This is a model insulating film under constant voltage stress. Its characteristic life $t$, the time by which 63.2 % of the samples have failed, depends on the field $E$ through $d\ln t/dE\propto -E^{\,p-1}$. For every $p$, the law was given the same life and the same slope at a test field of 5 MV/cm, then extrapolated down to the fields you see. I want that test life back, and it isn't plotted.

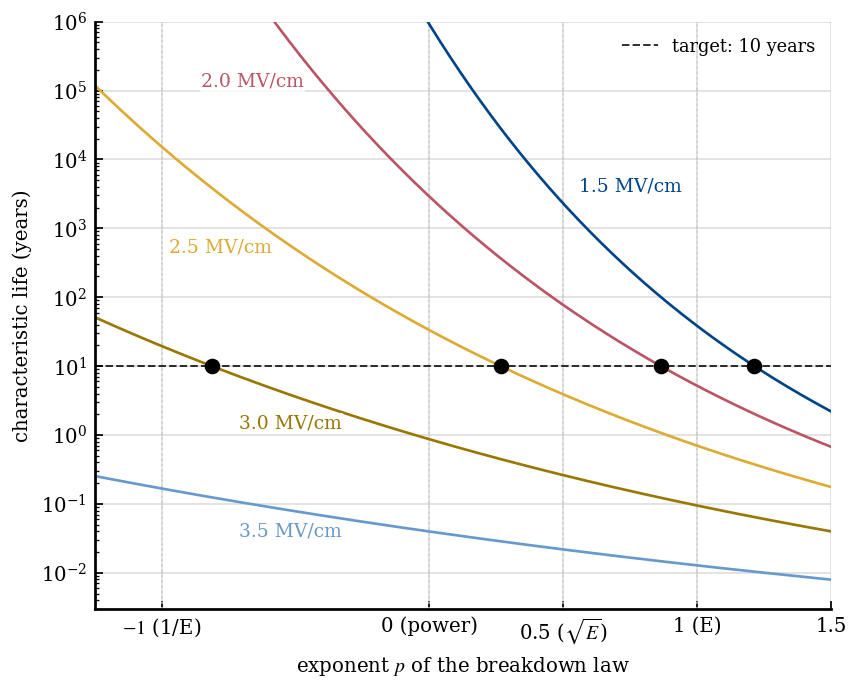

Start on the vertical line at $p=0$. Here life is a power of field, so doubling the field always divides life by the same factor. We have a doubling on the screen: 1.5 to 3.0 MV/cm. Go down from the dark blue curve, right at the top edge, to the olive one. That's about six decades.

Now we need a doubling that ends at 5. It starts at 2.5, the yellow curve. Read its life on this same line, take off six decades, and convert years to seconds. Keep your number.

Walk over to $p=1$. Here $\ln t$ is linear in $E$, so equal steps in field cost equal heights on this axis, and indeed the five curves cross the line evenly spaced. From top curve to bottom curve, 2 MV/cm costs about 3.5 decades. From 3.5 up to 5 is another 1.5 MV/cm, three quarters of that, so about 2.6 decades. Read the light blue curve here and go down by that much.

Both routes should bring you to roughly a quarter of an hour. They start from different lives and use different laws, but they meet at the common test point.

So where would the 5 MV/cm curve run? About two decades below the bottom of the frame, and perfectly flat, because at that field $p$ makes no difference. Now look back up through the curves: the further the field is from 5, the steeper they get. That tilt is the price of not knowing $p$, and even a perfect measurement of life and slope at 5 MV/cm alone wouldn't reduce it.